\section{Image rejection of an imperfect 90-degree hybrid}

A 90-degree optical hybrid mixes a signal with a local oscillator in two channels, called in-phase ($I$) and quadrature ($Q$). The two photocurrents are combined into one complex record, whose spectrum shows the sign of the beat frequency as well as its size. We derive how unequal channel gains and a departure from quadrature produce a second line, the image, at the opposite frequency. The image rejection ratio is the power of the wanted line divided by that of the image.

\subsection{Premises and conventions}

The receiver is a model of a silicon photonic circuit for frequency-modulated continuous-wave ranging, defined by five premises.

\begin{enumerate}
\item Each waveguide carries one mode of one polarization. Its field is proportional to $\mathrm{Re}[a(t)e^{i\omega_0t}]$, where $\omega_0$ is the carrier frequency and $|a|^2$ is the optical power. Noise is left out.
\item The hybrid is linear and free of reflections. Its parameters are independent of time and of frequency over the band in use.
\item Each photodiode gives a current proportional to the incident power, with a frequency-independent responsivity that includes any electronic gain. The constant part of each channel current is subtracted.
\item The local oscillator has constant power $P_L$ and a frequency that rises at the constant rate $\kappa$, in hertz per second. The return has constant power $P_s$ and is a copy of the oscillator wave with a constant delay $\tau$ and a constant Doppler shift $f_D$.
\item The record covers the window $-T/2\le t\le T/2$, throughout which both waves lie on the same linear ramp. The window contains a whole, nonzero number of half periods of the beat.
\end{enumerate}

Angles in formulas are in radians. By the fourth premise the two input envelopes are
\begin{equation}
a_L=\sqrt{P_L}\,e^{i\pi\kappa t^2},\qquad
a_s=\sqrt{P_s}\,e^{i\pi\kappa(t-\tau)^2+2\pi if_Dt+i\psi_0},
\end{equation}
with a constant phase $\psi_0$. In the product $a_sa_L^*=\sqrt{P_sP_L}\,e^{i\psi}$ the terms in $t^2$ cancel, leaving
\begin{equation}
\psi(t)=2\pi f_bt+\pi\kappa\tau^2+\psi_0,\qquad f_b=f_D-\kappa\tau .
\label{eq:beat}
\end{equation}
The beat frequency $f_b$ can have either sign, and the fifth premise says that $2f_bT$ is a nonzero integer.

\subsection{The two photocurrents}

Each input is split between two channels, $k=I,Q$. Each channel contains a lossless directional coupler followed by two photodiodes. Apart from a phase common to both, the fields arriving at coupler $k$ are
\begin{equation}
x_k=s_ka_s,\qquad y_k=l_ke^{i\theta_k}a_L .
\end{equation}
Here $s_k$ and $l_k$ are positive amplitude transmissions that include splitting and loss, and $\theta_k$ is the phase of the oscillator path relative to the signal path. A coupler with mixing angle $0<\chi_k<\pi/2$ produces the outputs
\begin{equation}
b_{k1}=x_k\cos\chi_k+iy_k\sin\chi_k,\qquad
b_{k2}=ix_k\sin\chi_k+y_k\cos\chi_k ,
\end{equation}
so that $\chi_k=\pi/4$ is an even split. Taking squared moduli and using $\mathrm{Re}(\mp iz)=\pm\mathrm{Im}\,z$ gives
\begin{align}
|b_{k1}|^2&=|x_k|^2\cos^2\chi_k+|y_k|^2\sin^2\chi_k+\sin2\chi_k\,\mathrm{Im}(x_ky_k^*),\\
|b_{k2}|^2&=|x_k|^2\sin^2\chi_k+|y_k|^2\cos^2\chi_k-\sin2\chi_k\,\mathrm{Im}(x_ky_k^*).
\end{align}
With responsivities $\mathcal R_{k1}$ and $\mathcal R_{k2}$, the channel current is the difference $\mathcal R_{k1}|b_{k1}|^2-\mathcal R_{k2}|b_{k2}|^2$. The terms in $|x_k|^2$ and $|y_k|^2$ are constant and are removed by the third premise. The interference terms add, and what remains is
\begin{equation}
j_k=A_k\sin(\psi-\theta_k),\qquad
A_k=(\mathcal R_{k1}+\mathcal R_{k2})\,s_kl_k\sin2\chi_k\,\sqrt{P_sP_L}.
\label{eq:current}
\end{equation}
Unequal splitting, loss, coupling and responsivity thus enter through the amplitudes $A_k$, and the path phases through $\theta_k$.

Define the gain ratio $g$ and the phase error $\varepsilon$ by
\begin{equation}
g=\frac{A_Q}{A_I},\qquad \theta_Q-\theta_I=\frac{\pi}{2}-\varepsilon ,
\end{equation}
and take $|\varepsilon|<\pi/2$. The ideal hybrid has $g=1$ and $\varepsilon=0$. Write $A=A_I$ and $\phi=\psi-\theta_I-\pi/2$. By Eq.~\eqref{eq:beat}, $\phi=2\pi f_bt+\phi_0$ with a constant $\phi_0$, and the currents of Eq.~\eqref{eq:current} become
\begin{equation}
j_I=A\cos\phi,\qquad j_Q=gA\sin(\phi+\varepsilon).
\label{eq:iq}
\end{equation}

Since $g$ is a ratio of current amplitudes, we define the imbalance in decibels as
\begin{equation}
G=20\log_{10}g ,
\label{eq:G}
\end{equation}
which measures the ratio of the electrical beat powers. If both optical powers entering the $Q$ coupler are multiplied by a factor $\eta$, then $s_Ql_Q$, and hence $g$, is multiplied by $\eta$. An optical imbalance common to both paths therefore counts twice, in decibels, toward $G$.

\subsection{The wanted line and its image}

Form the complex record $Z=j_I+ij_Q$. Writing the cosine and sine in Eq.~\eqref{eq:iq} as exponentials gives
\begin{equation}
Z=\frac{A}{2}\left(e^{i\phi}+e^{-i\phi}\right)
+\frac{gA}{2}\left(e^{i(\phi+\varepsilon)}-e^{-i(\phi+\varepsilon)}\right).
\end{equation}
Collecting the terms that rotate in each sense, we obtain
\begin{equation}
Z=A\left(\mu e^{i\phi}+\nu e^{-i\phi}\right),\qquad
\mu=\frac{1+ge^{i\varepsilon}}{2},\qquad
\nu=\frac{1-ge^{-i\varepsilon}}{2}.
\label{eq:munu}
\end{equation}
For the ideal hybrid $\mu=1$ and $\nu=0$, and the record is a single tone at $f_b$. Any other pair $(g,\varepsilon)$ gives $\nu\ne0$ and adds a tone at $-f_b$.

The strengths of the lines are read from the Fourier amplitude over the window,
\begin{equation}
C(f)=\frac1T\int_{-T/2}^{T/2}Z(t)\,e^{-2\pi ift}\,dt .
\end{equation}
At $f=\pm f_b$ one term of Eq.~\eqref{eq:munu} gives a constant integrand, while the other oscillates at twice the beat frequency. Hence
\begin{equation}
C(f_b)=A\left(\mu e^{i\phi_0}+S\nu e^{-i\phi_0}\right),\qquad
C(-f_b)=A\left(S\mu e^{i\phi_0}+\nu e^{-i\phi_0}\right),
\end{equation}
where the overlap of the two tones is
\begin{equation}
S=\frac1T\int_{-T/2}^{T/2}e^{\pm4\pi if_bt}\,dt=\frac{\sin(2\pi f_bT)}{2\pi f_bT}.
\label{eq:overlap}
\end{equation}
Because $2f_bT$ is a nonzero integer, $S=0$. The line powers are then $A^2|\mu|^2$ and $A^2|\nu|^2$, with
\begin{align}
4|\mu|^2&=(1+g\cos\varepsilon)^2+g^2\sin^2\varepsilon=1+2g\cos\varepsilon+g^2,\\
4|\nu|^2&=(1-g\cos\varepsilon)^2+g^2\sin^2\varepsilon=1-2g\cos\varepsilon+g^2.
\end{align}
Their quotient is the image rejection ratio,
\begin{equation}
\boxed{\;\rho=\frac{|C(f_b)|^2}{|C(-f_b)|^2}
=\frac{1+2g\cos\varepsilon+g^2}{1-2g\cos\varepsilon+g^2}\;}
\label{eq:irr}
\end{equation}
or $10\log_{10}\rho$ in decibels. It holds under the five premises, with no assumption that the errors are small. Since $|\mu|^2-|\nu|^2=g\cos\varepsilon>0$, the wanted line is the stronger of the two. The amplitude $A$ has cancelled, so raising the oscillator power or the signal power leaves $\rho$ unchanged.

Line powers are proportional to $P_s$. The image therefore has the same frequency and strength as the wanted line of a second return with optical power $P_s/\rho$ and beat frequency $-f_b$. If that apparent return is assigned the same Doppler shift, its delay $\tau'$ satisfies $f_D-\kappa\tau'=-f_b$, so that
\begin{equation}
\tau'=\frac{2f_D}{\kappa}-\tau .
\label{eq:ghost}
\end{equation}
When $\tau'$ is positive, the image mimics a target at that delay.

\subsection{Small errors}

Put $\delta=g-1$. The identity $\cos\varepsilon=1-2\sin^2(\varepsilon/2)$ turns Eq.~\eqref{eq:irr} into
\begin{equation}
\frac1\rho=\frac{\delta^2+4(1+\delta)\sin^2(\varepsilon/2)}{(2+\delta)^2-4(1+\delta)\sin^2(\varepsilon/2)} .
\end{equation}
Let $O_n$ denote terms of total degree $n$ or higher in the two errors. The numerator is $\delta^2+\varepsilon^2+\delta\varepsilon^2+O_4$. The denominator is $4(1+\delta)+O_2$, and its reciprocal is $(1-\delta)/4+O_2$. In the product the terms in $\delta\varepsilon^2$ cancel, leaving
\begin{equation}
\frac1\rho=\frac{\delta^2+\varepsilon^2}{4}-\frac{\delta^3}{4}+O_4 .
\label{eq:series}
\end{equation}
To leading order, for $|g-1|\ll1$ and $|\varepsilon|\ll1$,
\begin{equation}
\rho\simeq\frac{4}{(g-1)^2+\varepsilon^2}.
\label{eq:small}
\end{equation}
At this order the two errors contribute additively to the image power, and a fractional gain error weighs as much as an equal phase error in radians.

The cubic term disappears if the gain error is measured by $u=\ln g$. Dividing the numerator and denominator of Eq.~\eqref{eq:irr} by $2g$ gives
\begin{equation}
\rho=\frac{\cosh u+\cos\varepsilon}{\cosh u-\cos\varepsilon}.
\label{eq:cosh}
\end{equation}
This is even in $u$ and in $\varepsilon$, so the rejection is unchanged by $g\to1/g$ or by $\varepsilon\to-\varepsilon$. The expansion of $1/\rho$ consequently has no terms of odd degree:
\begin{equation}
\frac1\rho=\frac{u^2+\varepsilon^2}{4}+O_4 .
\label{eq:log}
\end{equation}

\subsection{Tolerances}

Let $p=\tanh(u/2)$ and $q=\tan(\varepsilon/2)$, both smaller than one in magnitude. Substituting $\cosh u=(1+p^2)/(1-p^2)$ and $\cos\varepsilon=(1-q^2)/(1+q^2)$ into Eq.~\eqref{eq:cosh} and clearing the fractions gives
\begin{equation}
\frac1\rho=\frac{p^2+q^2}{1+p^2q^2}.
\label{eq:pq}
\end{equation}
The derivative of the right side with respect to $p^2$ is $(1-q^4)/(1+p^2q^2)^2$, which is positive. By symmetry the derivative with respect to $q^2$ is positive too. Neither error can therefore offset the other, and each sets its own ceiling:
\begin{equation}
\rho\le\coth^2\frac u2,\qquad \rho\le\cot^2\frac\varepsilon2 .
\label{eq:ceil}
\end{equation}
Each ceiling is reached when the other error vanishes. For a required rejection $\rho_0>1$, solving Eq.~\eqref{eq:pq} for $p^2$ shows that $\rho\ge\rho_0$ is equivalent to
\begin{equation}
p^2\le\frac{1-\rho_0q^2}{\rho_0-q^2},
\label{eq:tol}
\end{equation}
which can be met provided $\rho_0q^2\le1$. The corresponding imbalance follows from $|G|=(40/\ln10)\,\mathrm{artanh}\,|p|$.

\subsection{Numerical illustration}

Consider a silicon ranging receiver with a phase error of $3^\circ$ and an imbalance of $G=1$~dB in the sense of Eq.~\eqref{eq:G}. Then $\varepsilon=0.0524$~rad, $g=1.122$ and $u=0.115$. Equation~\eqref{eq:irr} gives
\begin{equation}
\rho=250.5,\qquad 10\log_{10}\rho=23.99\ \mathrm{dB}.
\end{equation}
The small-error form, Eq.~\eqref{eq:small}, gives $23.56$~dB. It is low by $0.43$~dB, in the direction indicated by the negative cubic term of Eq.~\eqref{eq:series}. The leading term of Eq.~\eqref{eq:log} comes closer, at $23.98$~dB.

The ceilings of Eq.~\eqref{eq:ceil} are $24.8$~dB for the imbalance and $31.6$~dB for the phase error, so the imbalance is the tighter limit. Removing the phase error would gain $0.8$~dB, whereas removing the imbalance would gain $7.7$~dB. To reach $30$~dB with the phase error unchanged, Eq.~\eqref{eq:tol} requires $|G|\le0.31$~dB.

The imbalance $G$ is varied in the figure, which shows the rejection of Eq.~\eqref{eq:irr} at fixed phase errors of $1^\circ$, $3^\circ$ and $10^\circ$. Each curve levels off at its phase ceiling $\cot^2(\varepsilon/2)$ for small imbalance and approaches the common ceiling $\coth^2(u/2)$ for large imbalance, with the bend near $u=\varepsilon$. The $3^\circ$ curve crosses the required $30$~dB at $G=0.31$~dB, whereas the $10^\circ$ curve stays below that level however well the gains are matched.

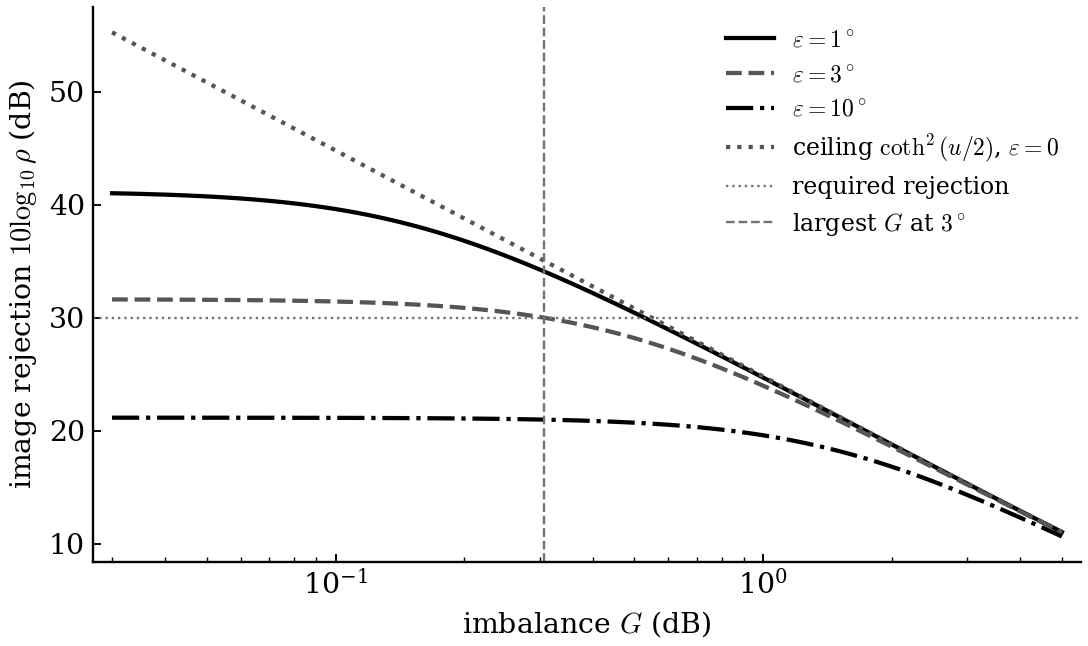

To place the image, assume for the model a chirp rate $\kappa=0.1$~MHz/ns, a delay $\tau=100$~ns, a Doppler shift $f_D=25$~MHz and a window $T=2000$~ns. The beat frequency is $f_b=15$~MHz, and $2f_bT=60$ satisfies the fifth premise. Taking the delay as a round trip at the vacuum speed of light $c$, the target lies at $c\tau/2=15.0$~m. By Eq.~\eqref{eq:ghost}, the image at $-f_b$ mimics a second target with the same Doppler shift at $c\tau'/2=60.0$~m, returning $0.40$ percent of the optical power of the true one.